\section*{Neutral graphene: the LO cusp at $\Gamma$ from two levels per wave vector}

\textbf{Target.} I want the adiabatic dispersion
\begin{equation}
\omega(q)=\omega_0+\alpha|q| ,\qquad \alpha>0 ,
\end{equation}
for the LO branch of free-standing graphene near $\Gamma$, and the ratio $\alpha_K\omega_K/(\alpha_\Gamma\omega_\Gamma)=2$ for the $A_1'$ mode at $K$. Here $q$ is measured from $\Gamma$ or from $K$. I build the couplings on six sites, then let the electrons have two levels per wave vector and valley.

\textbf{Premises.} Independent electrons at zero temperature, one orbital per atom, nearest-neighbour hopping, and the Fermi level at the cone tips. The electrons stay in the ground state of the frozen displacement; that is what I mean by adiabatic. The bare phonon frequencies do not depend on $q$, and the polarisations and couplings are those at $q=0$.

\subsection*{Six sites fix the couplings}

From an A atom the bonds point along $\hat\delta_j=(\cos\theta_j,\sin\theta_j)$ with $\theta_j=2\pi j/3$, $j=0,1,2$. The hopping energy is $-t_j$, with
\begin{equation}
t_j=t-b\,\hat\delta_j\cdot(\mathbf u_B-\mathbf u_A),\qquad b>0 .
\end{equation}
The cell that holds both the $\Gamma$ and the $K$ pattern has three A and three B atoms. I label A atoms by $n$, where $\mathbf K\cdot\mathbf r_A=2\pi n/3$, and B atoms in the same way by $m$. Since $\mathbf K\cdot\boldsymbol\delta_j=\theta_j$ up to multiples of $2\pi$, bond $j$ joins $n$ to $m=n+j$ modulo 3.

At $\Gamma$ I take $\mathbf u_B=-\mathbf u_A=u\hat x$. At $K$ I take
\begin{equation}
\begin{aligned}
\mathbf u_A&=-u(\cos\Phi_A,\sin\Phi_A),\\
\mathbf u_B&=u(\cos\Phi_B,-\sin\Phi_B),
\end{aligned}
\qquad \Phi=\mathbf K\cdot\mathbf r .
\end{equation}
Every atom moves by $u$ in both patterns. The bond elongations are
\begin{equation}
\Gamma:\ 2u\cos\theta_j ,\qquad K:\ 2u\cos(2\pi n/3-\theta_j).
\end{equation}
So each A atom has one bond with hopping $t-2bu$ and two with $t+bu$. At $\Gamma$ the weak bonds are parallel; at $K$ their direction turns with $n$. With $J$ the $3\times3$ matrix of ones, the hopping matrices from B to A are $-T$ with
\begin{equation}
T_\Gamma=(t+bu)J-3bu\,\mathbf 1,\qquad T_K=(t+bu)J-3bu\,P ,
\end{equation}
where $P$ exchanges labels 1 and 2. Both leave the uniform vector with singular value $3t$, and both have singular value $3bu$ twice on the rest. The six levels are therefore the same for the two patterns:
\begin{equation}
E=\pm3t,\qquad E=\pm Gu\ \text{(twice each)},\qquad G=3b .
\end{equation}

For numbers I assume $t=$ 3 eV, $b=$ 50 eV/nm and a bond length $a=$ 0.14 nm. A displacement $u=$ 0.001 nm then splits the four levels at zero energy into pairs at $\pm$0.150 eV. The six sites give equal couplings, so the factor 2 must come from electrons away from the tip.

\subsection*{Two levels per wave vector}

Expanding the hopping sum about $\pm\mathbf K$, and absorbing a constant phase in the B orbital, I get
\begin{equation}
H_{\pm K}=\hbar v(k_xX\pm k_yY),\qquad \hbar v=\tfrac32ta ,
\end{equation}
\begin{equation}
X=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
Y=\begin{pmatrix}0&i\\-i&0\end{pmatrix}.
\end{equation}
The levels are $\pm\hbar v|\mathbf k|$. In the same basis the displacements enter as follows.

\begin{itemize}
\item LO, $\mathbf q\parallel\hat x$, $\mathbf u_B=-\mathbf u_A=u\hat x\cos qx$: the term $GuY\cos qx$ in each valley.
\item TO, the same wave with $\mathbf u$ along $\hat y$: the term $\mp GuX\cos qx$ in valley $\pm K$.
\item $A_1'$ at $\mathbf K+\mathbf q$: the term $GuYe^{i\mathbf q\cdot\mathbf r}$ from valley $K$ to $-K$, and its adjoint back.
\end{itemize}

For $q=0$ the LO pattern shifts each cone, $k_y\to k_y\pm Gu/\hbar v$, without a gap. The $K$ pattern gives $E^2=(\hbar vk)^2+(Gu)^2$, a gap. At $k=0$ both reproduce the six-site splitting. The cones and the couplings rotate together, so taking $\mathbf q\parallel\hat x$ loses nothing.

\subsection*{Second-order energy}

The wave lifts an electron from the lower level at $\mathbf k$ to the upper level at $\mathbf k'=\mathbf k+\mathbf q$. The cost is $\hbar v(|\mathbf k|+|\mathbf k'|)\ge\hbar v|q|$, so at $q\neq0$ the energy denominators stay away from zero. I take the second order in $u$ first and small $q$ afterwards. With $F$ the matrix element of $Y$ or $X$ between the two normalised spinors, define
\begin{equation}
B(q)=\int\!\frac{d^2k}{(2\pi)^2}\,\frac{|F|^2}{|\mathbf k|+|\mathbf k'|},\qquad |\mathbf k|+|\mathbf k'|\le2\Lambda .
\end{equation}
The cutoff is a limit on the pair energy and belongs to the model.

For LO and TO the cosine gives two terms of amplitude $Gu/2$. Two spins, two valleys and two signs of $q$ give the electronic energy $-2A_cG^2u^2B/(\hbar v)$ per cell, with $A_c=3\sqrt3a^2/2$. The harmonic energy per cell is $M\omega^2u^2/2$, with $M$ the atomic mass. For $K$ the amplitude is $Gu$; two spins and two valley directions give $-4A_cG^2u^2B/(\hbar v)$ against $M\omega^2u^2$. In all three cases
\begin{equation}
\omega^2(q)=\Omega^2-S\,B(q),\qquad S=\frac{4A_cG^2}{M\hbar v},
\end{equation}
where $\Omega$ is the bare frequency of the mode. The modes differ through $|F|^2$. With $\phi,\phi'$ the polar angles of $\mathbf k,\mathbf k'$,
\begin{equation}
|F|^2=\tfrac12\times
\begin{cases}
1+\cos(\phi+\phi') & \text{LO}\\
1-\cos(\phi+\phi') & \text{TO}\\
1+\cos(\phi-\phi') & K .
\end{cases}
\end{equation}

Can I drop the integral and keep a few wave vectors? No. For fixed $\mathbf k\neq0$ and $|q|<|\mathbf k|$, the sum of the $+q$ and $-q$ terms is smooth and even in $q$. A finite set of such wave vectors has no term in $|q|$. I need the continuum down to the tip, but two levels per wave vector suffice.

\subsection*{The integral in closed form}

Write $\mathbf k=\mathbf p-\mathbf q/2$ and $\mathbf k'=\mathbf p+\mathbf q/2$, with $q>0$, and use elliptic coordinates:
\begin{equation}
\mathbf p=\frac q2(\cosh\mu\cos\nu,\ \sinh\mu\sin\nu).
\end{equation}
Then $|\mathbf k|+|\mathbf k'|=q\cosh\mu$ and $d^2k=|\mathbf k||\mathbf k'|\,d\mu\,d\nu$. The overlaps simplify to
\begin{equation}
|\mathbf k||\mathbf k'||F|^2=\frac{q^2}4\times
\begin{cases}
\sinh^2\mu\cos^2\nu & \text{LO}\\
\cosh^2\mu\sin^2\nu & \text{TO}\\
\sinh^2\mu & K .
\end{cases}
\end{equation}
This is where the 2 comes from: $\cos^2\nu$ averages to $1/2$ over the ellipse, while $K$ has 1 in its place. The cutoff sits at $\cosh\mu_c=1/y$ with $y=q/(2\Lambda)$, and
\begin{equation}
\int_0^{\mu_c}\frac{\sinh^2\mu}{\cosh\mu}\,d\mu=\sinh\mu_c-\arccos y .
\end{equation}
Hence
\begin{equation}
B_{LO}=\frac{\Lambda}{8\pi}\left[\sqrt{1-y^2}-y\arccos y\right],
\end{equation}
\begin{equation}
B_{TO}=\frac{\Lambda}{8\pi}\sqrt{1-y^2},\qquad B_K=2B_{LO}.
\end{equation}
At small $q$,
\begin{equation}
B_{LO}(0)-B_{LO}(q)=\frac{q}{32}\left(1-\frac y\pi+\dots\right).
\end{equation}
The cutoff drops out of the linear term. The TO function starts at order $q^2$, so LO and TO are degenerate at $\Gamma$ and only LO has the cusp.

\subsection*{Slopes}

With $\omega_\Gamma$ and $\omega_K$ the frequencies at $q=0$, electrons included, I expand the square root:
\begin{equation}
\alpha_\Gamma=\frac{S}{64\,\omega_\Gamma}=\frac{A_cG^2}{16M\hbar v\,\omega_\Gamma},\qquad
\alpha_K=\frac{S}{32\,\omega_K}.
\end{equation}
The ratio follows at once:
\begin{equation}
\frac{\alpha_K\omega_K}{\alpha_\Gamma\omega_\Gamma}=2 .
\end{equation}

To compare with the form $\alpha\propto g^2/v$, let $g/\sqrt N$ be the amplitude multiplying $Y$ for a travelling wave that carries one quantum in $N$ cells. For LO the wave energy per cell is $M\omega^2u^2$ and the amplitude is $Gu/2$; for $K$ they are $2M\omega^2u^2$ and $Gu$. Setting the wave energy equal to $\hbar\omega/N$ gives
\begin{equation}
g_\Gamma^2=\frac{\hbar G^2}{4M\omega_\Gamma},\qquad
g_K^2=\frac{\hbar G^2}{2M\omega_K},
\end{equation}
and both slopes take the common form
\begin{equation}
\alpha=\frac{A_c\,g^2}{4\hbar^2v}.
\end{equation}
The ratio 2 is then the statement $g_K^2\omega_K=2g_\Gamma^2\omega_\Gamma$.

\subsection*{Numbers}

I use $M=$ 12 amu and assume $\hbar\omega_\Gamma=$ 0.2 eV, $\hbar\omega_K=$ 0.17 eV and $\Lambda=$ 5 nm$^{-1}$. These give $\hbar v=$ 0.630 eV nm. The bare LO energy that yields the assumed $\hbar\omega_\Gamma$ is 0.212 eV. The slopes are

\begin{itemize}
\item $\hbar\alpha_\Gamma=$ 1.98 meV nm, or $\alpha_\Gamma=$ 3.01 km/s;
\item $\hbar\alpha_K=$ 4.66 meV nm, or $\alpha_K=$ 7.08 km/s.
\end{itemize}

The direct ratio $\alpha_K/\alpha_\Gamma$ is 2.35; multiplying by $\omega_K/\omega_\Gamma$ restores 2. For the rise of the phonon energy above its value at $\Gamma$, I compare the closed form with the straight line:

\begin{center}
\begin{tabular}{cccc}
$q$ (nm$^{-1}$) & LO, closed (meV) & $\hbar\alpha_\Gamma q$ (meV) & TO, closed (meV)\\
\hline
0.2 & 0.393 & 0.396 & 0.0025\\
0.5 & 0.972 & 0.990 & 0.0158\\
1 & 1.908 & 1.980 & 0.0632
\end{tabular}
\end{center}

At the largest $q$ of the table $y/\pi$ is 0.0318, the leading relative shortfall of the rise in $\omega^2$ below its linear term. It vanishes with $q$, so the LO curve reaches $\Gamma$ with the slope $\alpha_\Gamma$, while the TO curve arrives flat. The table depends on the assumed parameters; the linear law and the ratio 2 follow from the premises for any positive $t$, $b$, $a$ and $\Lambda$.

The LO and $A_1'$ curves leave $q=0$ along their straight lines and then bend slightly below them, while the TO curve starts flat. Plotted against $|q|$ is the rise of each phonon energy from the closed forms, with $\hbar\omega_\Gamma=$ 0.2 eV, $\hbar\omega_K=$ 0.17 eV, $\Lambda=$ 5 nm$^{-1}$ and the values of $t$, $b$, $a$ and $M$ above held fixed. Since the energies depend only on $|q|$, a finite slope at the left edge means a cusp at $q=0$.

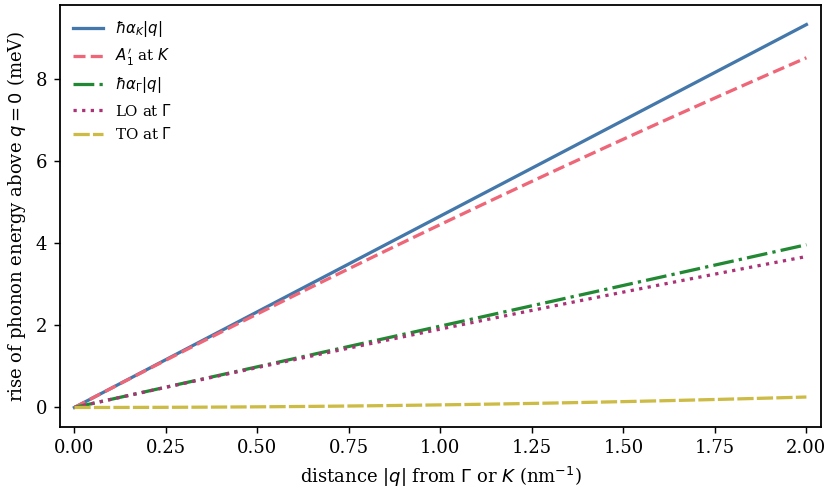

